\section*{Smolyak quadrature: combination formula and degree of exactness}

\subsection*{Conventions and statement}

We consider integrals over $D$ coordinates with a product weight whose moments $\mu_a$ are finite:
\begin{equation}
I[F]=\int F(\mathbf x)\prod_{j=1}^{D}w(x_j)\,dx_j ,\qquad \mu_a=\int x^a\,w(x)\,dx .
\end{equation}
A quadrature rule is a finite weighted sum of function values. We call it exact for a polynomial if it returns the integral of that polynomial. For each level $i=1,2,\dots$ we are given a one-dimensional rule $Q_i$ that is exact to degree $2i-1$:
\begin{equation}\label{eq:premise}
Q_i[x^a]=\mu_a \qquad\text{for } 0\le a\le 2i-1 .
\end{equation}
A multi-index $\mathbf i=(i_1,\dots,i_D)$ has entries $i_j\ge1$ and sum $|\mathbf i|$. It labels the product rule $Q_{\mathbf i}=Q_{i_1}\otimes\dots\otimes Q_{i_D}$. We fix an integer $q\ge D$ and put $k=q-D$. The result derived below is that the Smolyak rule
\begin{equation}\label{eq:comb}
A(q,D)=\sum_{q-D+1\le|\mathbf i|\le q}(-1)^{q-|\mathbf i|}\binom{D-1}{q-|\mathbf i|}\,Q_{\mathbf i}
\end{equation}
is exact for every polynomial of total degree at most $2k+1$.

We group the product rules into layers,
\begin{equation}
S_m=\sum_{|\mathbf i|=D+m}Q_{\mathbf i},
\end{equation}
with $S_m=0$ for $m<0$, where the sum is empty. With $r=q-|\mathbf i|$, Eq.~\eqref{eq:comb} reads
\begin{equation}\label{eq:layers}
A(q,D)=\sum_{r=0}^{D-1}(-1)^r\binom{D-1}{r}S_{k-r}.
\end{equation}

By linearity it suffices to treat monomials $\mathbf x^{\mathbf a}=x_1^{a_1}\cdots x_D^{a_D}$, for which the integral and each product rule factorise:
\begin{equation}
I[\mathbf x^{\mathbf a}]=\prod_j\mu_{a_j},\qquad Q_{\mathbf i}[\mathbf x^{\mathbf a}]=\prod_jQ_{i_j}[x^{a_j}].
\end{equation}
Define $s_j=\lfloor a_j/2\rfloor$ and $s=\sum_js_j$. By Eq.~\eqref{eq:premise}, the factor in coordinate $j$ equals $\mu_{a_j}$ whenever $i_j\ge s_j+1$. If the total degree is at most $2k+1$, the integer $s$ is at most $k+\tfrac12$, hence $s\le k$. Each route therefore has to produce the coefficients in Eq.~\eqref{eq:comb} and prove exactness for monomials with $s\le k$.

\subsection*{Route 1: telescoping differences}

\paragraph{Construction.} Put $Q_0=0$ and $\Delta_i=Q_i-Q_{i-1}$, so that $\Delta_1+\dots+\Delta_i=Q_i$. A product rule is then a sum of products of differences over a box of indices. This route defines the Smolyak rule by summing over a simplex instead:
\begin{equation}\label{eq:diff}
A(q,D)=\sum_{|\mathbf i|\le q}\Delta_{i_1}\otimes\dots\otimes\Delta_{i_D}.
\end{equation}

\paragraph{Coefficients.} Multiplying out the differences gives
\begin{equation}
\Delta_{i_1}\otimes\dots\otimes\Delta_{i_D}=\sum_{\mathbf z\in\{0,1\}^D}(-1)^{|\mathbf z|}\,Q_{\mathbf i-\mathbf z},
\end{equation}
where terms containing $Q_0$ vanish. A given product rule $Q_{\mathbf u}$ arises from each $\mathbf i=\mathbf u+\mathbf z$ that lies in the simplex, that is, from each $\mathbf z$ with $|\mathbf z|\le r=q-|\mathbf u|$. There are $\binom Dv$ vectors $\mathbf z$ with $|\mathbf z|=v$. Pascal's rule, with $\binom{D-1}{-1}=0$, makes the coefficient of $Q_{\mathbf u}$ telescope:
\begin{equation}
\sum_{v=0}^{r}(-1)^v\binom Dv=\sum_{v=0}^{r}(-1)^v\left[\binom{D-1}{v}+\binom{D-1}{v-1}\right]=(-1)^r\binom{D-1}{r}.
\end{equation}
This vanishes for $r\ge D$. The surviving rules have $q-D+1\le|\mathbf u|\le q$, and we obtain Eq.~\eqref{eq:comb}.

\paragraph{Exactness.} Apply Eq.~\eqref{eq:diff} to a monomial. If $i_j\ge s_j+2$, both $Q_{i_j}$ and $Q_{i_j-1}$ return $\mu_{a_j}$, so $\Delta_{i_j}[x^{a_j}]=0$. Every nonzero term thus lies in the box $1\le i_j\le s_j+1$. The far corner of this box has $|\mathbf i|=D+s$. For $s\le k$ the whole box lies inside the simplex, and the sum factorises:
\begin{equation}\label{eq:box}
A(q,D)[\mathbf x^{\mathbf a}]=\prod_{j=1}^D\sum_{i=1}^{s_j+1}\Delta_i[x^{a_j}]=\prod_{j=1}^DQ_{s_j+1}[x^{a_j}]=I[\mathbf x^{\mathbf a}].
\end{equation}
This proves exactness to total degree $2k+1$.

\subsection*{Route 2: extrapolation in the layer index}

This route starts from the layer sums $S_m$. We show that $S_m[\mathbf x^{\mathbf a}]$ follows a polynomial in $m$ whose top coefficient contains the integral, and then recover that coefficient by interpolation.

\paragraph{Error expansion.} Put $\ell_j=i_j-1$, so that layer $m$ consists of the non-negative integers $\ell_1,\dots,\ell_D$ with sum $m$. Split each one-dimensional value into the moment and an error:
\begin{equation}
Q_{\ell+1}[x^{a_j}]=\mu_{a_j}+e_j(\ell),\qquad e_j(\ell)=0\quad\text{for }\ell\ge s_j .
\end{equation}
Multiply out the product over $j$, and let $J$ be the set of coordinates that contribute an error factor. Fix their indices $\ell_j$ and call the sum of these indices $\lambda$. The other $p=D-|J|$ coordinates contribute moments, whatever their levels, so their levels need merely be counted. Let $C_p(y)$ be the number of ways to write the integer $y$ as an ordered sum of $p$ non-negative integers, with $C_0(y)=\delta_{y0}$. For every integer $m$,
\begin{equation}\label{eq:expand}
S_m[\mathbf x^{\mathbf a}]=\sum_{J}\ \prod_{j\notin J}\mu_{a_j}\sum_{\substack{0\le\ell_j<s_j\\ j\in J}}C_{D-|J|}(m-\lambda)\prod_{j\in J}e_j(\ell_j).
\end{equation}
Since $\ell_j\le s_j-1$ for $j\in J$, each term obeys
\begin{equation}\label{eq:lambda}
\lambda\le s-|J|=s-D+p .
\end{equation}

\paragraph{Counting.} For $p\ge1$ and $y\ge0$, placing $p-1$ separators among $y$ units gives
\begin{equation}\label{eq:count}
C_p(y)=\binom{y+p-1}{p-1}=\frac{(y+1)(y+2)\cdots(y+p-1)}{(p-1)!},
\end{equation}
where an empty product is 1. The polynomial on the right vanishes at $y=-1,\dots,1-p$, as does the count. The two therefore agree for all $y\ge1-p$, that is, for $m\ge\lambda+1-p$. By Eq.~\eqref{eq:lambda}, the condition $m\ge s-D+1$ secures this for all terms at once. Terms with $p=0$ require $m=\lambda\le s-D$ and are absent in that range.

For $m\ge s-D+1$, Eq.~\eqref{eq:expand} is thus a polynomial $P(m)$ of degree at most $D-1$. A term with $|J|$ error factors has degree at most $D-1-|J|$, so the power $m^{D-1}$ comes from the empty set $J$ alone:
\begin{equation}\label{eq:poly}
P(m)=\frac{I[\mathbf x^{\mathbf a}]}{(D-1)!}\,m^{D-1}+\text{lower powers of }m .
\end{equation}

\paragraph{Interpolation.} If $s\le k$, the $D$ integers $m=k-r$ with $r=0,\dots,D-1$ all lie in this range, including any that are negative. Their layer sums determine $P$ by Lagrange's formula:
\begin{equation}
P(m)=\sum_{r=0}^{D-1}S_{k-r}[\mathbf x^{\mathbf a}]\prod_{r'\ne r}\frac{m-k+r'}{r'-r}.
\end{equation}
The denominators multiply to $(-1)^r\,r!\,(D-1-r)!$. Comparing the coefficient of $m^{D-1}$ with Eq.~\eqref{eq:poly} gives
\begin{equation}
I[\mathbf x^{\mathbf a}]=\sum_{r=0}^{D-1}(-1)^r\frac{(D-1)!}{r!\,(D-1-r)!}\,S_{k-r}[\mathbf x^{\mathbf a}].
\end{equation}
The coefficients do not depend on the monomial. The right-hand side is therefore a single quadrature rule, that of Eq.~\eqref{eq:layers}, and it is exact to total degree $2k+1$.

\subsection*{Gauss--Hermite rules: first error and number of points}

For the application we take $w(x)=e^{-x^2}/\sqrt\pi$, with $\mu_0=1$, $\mu_2=1/2$, $\mu_4=3/4$ and $\mu_6=15/8$. We choose $Q_i$ as the $i$-point Gauss--Hermite rule. Its nodes are the zeros of the Hermite polynomial $H_i$, and it satisfies Eq.~\eqref{eq:premise} by Gauss's quadrature theorem.

\paragraph{The degree cannot be raised.} The square of the monic polynomial $2^{-n}H_n$ vanishes at the nodes of $Q_n$ and differs from $x^{2n}$ by a polynomial that $Q_n$ integrates exactly. Hence $\mu_{2n}-Q_n[x^{2n}]$ equals the integral of this square, $n!/2^n$. The same number is $\Delta_{n+1}[x^{2n}]$, also for $n=0$. For a monomial with even exponents and $s=k+1$, the simplex misses just the far corner of the box in Eq.~\eqref{eq:box}, so
\begin{equation}\label{eq:error}
I[\mathbf x^{\mathbf a}]-A(q,D)[\mathbf x^{\mathbf a}]=\frac{s_1!\cdots s_D!}{2^{k+1}}>0 .
\end{equation}
Such a monomial has degree $2k+2$.

\paragraph{Number of points.} Let $N$ be the number of distinct nodes in the grids of Eq.~\eqref{eq:comb}, and let $D\ge k$. The rule $Q_1$ has the single node $0$, and $Q_2$ has the nodes $\pm1/\sqrt2$. The $\binom Dk$ grids with $k$ levels equal to 2 and the rest equal to 1 are disjoint and have $2^k$ nodes each, which bounds $N$ from below.

For an upper bound we count nodes with repetition. Because $\sum_\ell(\ell+1)t^\ell=(1-t)^{-2}$, layer $m$ has as many nodes as the coefficient of $t^m$ in $(1-t)^{-2D}$, namely $\binom{2D+m-1}{m}$. Summing over $m=0,\dots,k$ gives
\begin{equation}\label{eq:bounds}
2^k\binom Dk\le N\le\binom{2D+k}{k}.
\end{equation}
Both bounds are polynomials in $D$ with the same leading term, so
\begin{equation}\label{eq:asym}
N\sim\frac{(2D)^k}{k!}\qquad(k\text{ fixed},\ D\to\infty).
\end{equation}

For $k\le D-1$ all layers from $0$ to $k$ occur. A point is then a node if the values of $\ell$ at which its coordinates first appear sum to at most $k$. The nonzero zeros of $H_2,\dots,H_6$ are distinct, so levels 1 to 6 introduce $1,2,2,4,4,6$ new nodes. With $[t^m]$ denoting the coefficient of $t^m$, we have for $k\le\min(5,D-1)$
\begin{equation}\label{eq:N}
N=\sum_{m=0}^k[t^m]\,\bigl(1+2t+2t^2+4t^3+4t^4+6t^5\bigr)^D .
\end{equation}

\subsection*{A quartic force field for H$_2$CO}

Treated as a nonlinear four-atom molecule, H$_2$CO has $D=3\cdot4-6=6$ vibrational coordinates, and Eq.~\eqref{eq:layers} becomes
\begin{equation}\label{eq:six}
A(k+6,6)=S_k-5S_{k-1}+10S_{k-2}-10S_{k-3}+5S_{k-4}-S_{k-5}.
\end{equation}
Let $x_j$ be dimensionless normal coordinates and $V$ a polynomial of total degree 4. The basis consists of products of oscillator functions $h_n(x)\sqrt{w(x)}$, with $h_n=H_n/\sqrt{2^n n!}$, and is restricted to $n_1+\dots+n_6\le b$. Then
\begin{equation}
\langle\mathbf n|V|\mathbf n'\rangle=I\Bigl[V\prod_jh_{n_j}h_{n'_j}\Bigr]
\end{equation}
has an integrand of degree at most $2b+4$. The choice $k=b+2$ therefore makes the whole potential matrix exact. The smallest product of Gauss--Hermite rules with the same total degree $2k+1$ has $(k+1)^6$ points. The table compares this with Eqs.~\eqref{eq:bounds}--\eqref{eq:N}.

\begin{center}
\begin{tabular}{cccccc}
$b$ & $k$ & $N$ & upper bound & $(2D)^k/k!$ & $(k+1)^6$\\ \hline
0 & 2 & 85 & 91 & 72 & 729\\
1 & 3 & 389 & 455 & 288 & 4096\\
2 & 4 & 1433 & 1820 & 864 & 15625\\
3 & 5 & 4541 & 6188 & 2074 & 46656
\end{tabular}
\end{center}

In each row $N$ exceeds the large-$D$ expression and is smaller than the product grid.

Compared with the product grid of the same total degree, which grows exponentially with $D$, the Smolyak grid grows only as a polynomial. The figure shows both counts for fixed $k=3$ ($b=1$), drawn as continuous curves in $D$, with $N$ from Eq.~\eqref{eq:N} lying between the bounds of Eq.~\eqref{eq:bounds} and its ratio to $(2D)^k/k!$ falling towards 1. The product grid has 10.5 times as many points as the Smolyak grid at $D=6$, and 6333 times as many at $D=12$.

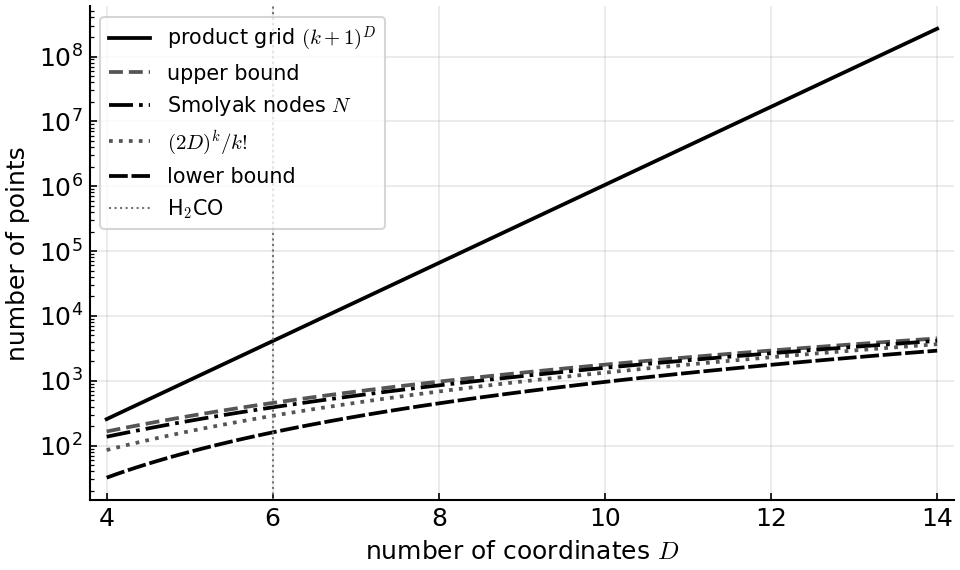

As a worked case, take the model potential, expressed in wavenumbers,
\begin{equation}
V=\frac12\sum_{j=1}^6\omega_jx_j^2+f\,x_1x_5^2+g\,x_1^4+g'x_1^2x_5^2 .
\end{equation}
We assume $\omega_1,\dots,\omega_6$ = 2900, 1800, 1500, 1200, 3000, 1300 cm$^{-1}$, $g$ = 20 cm$^{-1}$ and $g'$ = 120 cm$^{-1}$. The resulting values belong to this model. For the state with one quantum in mode 1, the diagonal integrand is $F=2x_1^2V$. The cubic term is odd in $x_1$ and drops out of the integral and of every product rule, for any $f$. The moments give
\begin{equation}
I[F]=\frac34\,\omega_1+\frac14\sum_{j=2}^6\omega_j+\frac{15}{4}\,g+\frac34\,g',
\end{equation}
which is 4540 cm$^{-1}$. Since $F$ vanishes at the origin, $S_0[F]=0$. The next layers and their combinations by Eq.~\eqref{eq:six} are:

\begin{center}
\begin{tabular}{ccc}
$k$ & $S_k[F]$ (cm$^{-1}$) & $A(k+6,6)[F]$ (cm$^{-1}$)\\ \hline
1 & 730 & 730\\
2 & 8100 & 4450\\
3 & 37740 & 4540\\
4 & 119540 & 4540
\end{tabular}
\end{center}

The combination equals $I[F]$ from $k=3$ on, as required for $b=1$. At $k=2$, Eq.~\eqref{eq:error} applied to $2g\,x_1^6$ and $2g'x_1^4x_5^2$ gives a deficit of $(3g+g')/2$ = 90 cm$^{-1}$, in agreement with the table.

\subsection*{What each route assumes}

\paragraph{Both routes} use a product weight with finite moments, linear rules obeying Eq.~\eqref{eq:premise}, and a polynomial integrand. Neither uses nested nodes, symmetric nodes or positive weights. Both argue coordinate by coordinate, so each coordinate may have its own weight and its own family of rules. The combined weights can be negative: for Gauss--Hermite rules and $k=1$, the rule $S_1-(D-1)S_0$ gives the origin the weight $1-D$.

\paragraph{Route 1} takes Eq.~\eqref{eq:diff} as its definition. Its derivation of the coefficients is an algebraic identity for arbitrary rules $Q_i$; Eq.~\eqref{eq:premise} enters afterwards, to confine the nonzero terms to a box. The exactness proof needs no property of the simplex except that it contains this box. A sum of differences over any other finite index set is therefore exact for each monomial whose box lies in that set.

\paragraph{Route 2} assumes neither Eq.~\eqref{eq:diff} nor the coefficients, but uses Eq.~\eqref{eq:premise} from its first step. It requires complete layers in which all product rules carry equal weight, because this is what produces the count in Eq.~\eqref{eq:count}. In return it fixes the coefficients: by uniqueness of interpolation, no other set extracts $(D-1)!$ times the coefficient of $m^{D-1}$ from these $D$ values of every polynomial of degree at most $D-1$.

\paragraph{The point count} needs premises beyond those of either route. Equation~\eqref{eq:asym} was derived for rules with $i$ nodes at level $i$, where the two nodes of $Q_2$ differ from the single node of $Q_1$. If every rule had at least two nodes, each product grid would already contain at least $2^D$ points.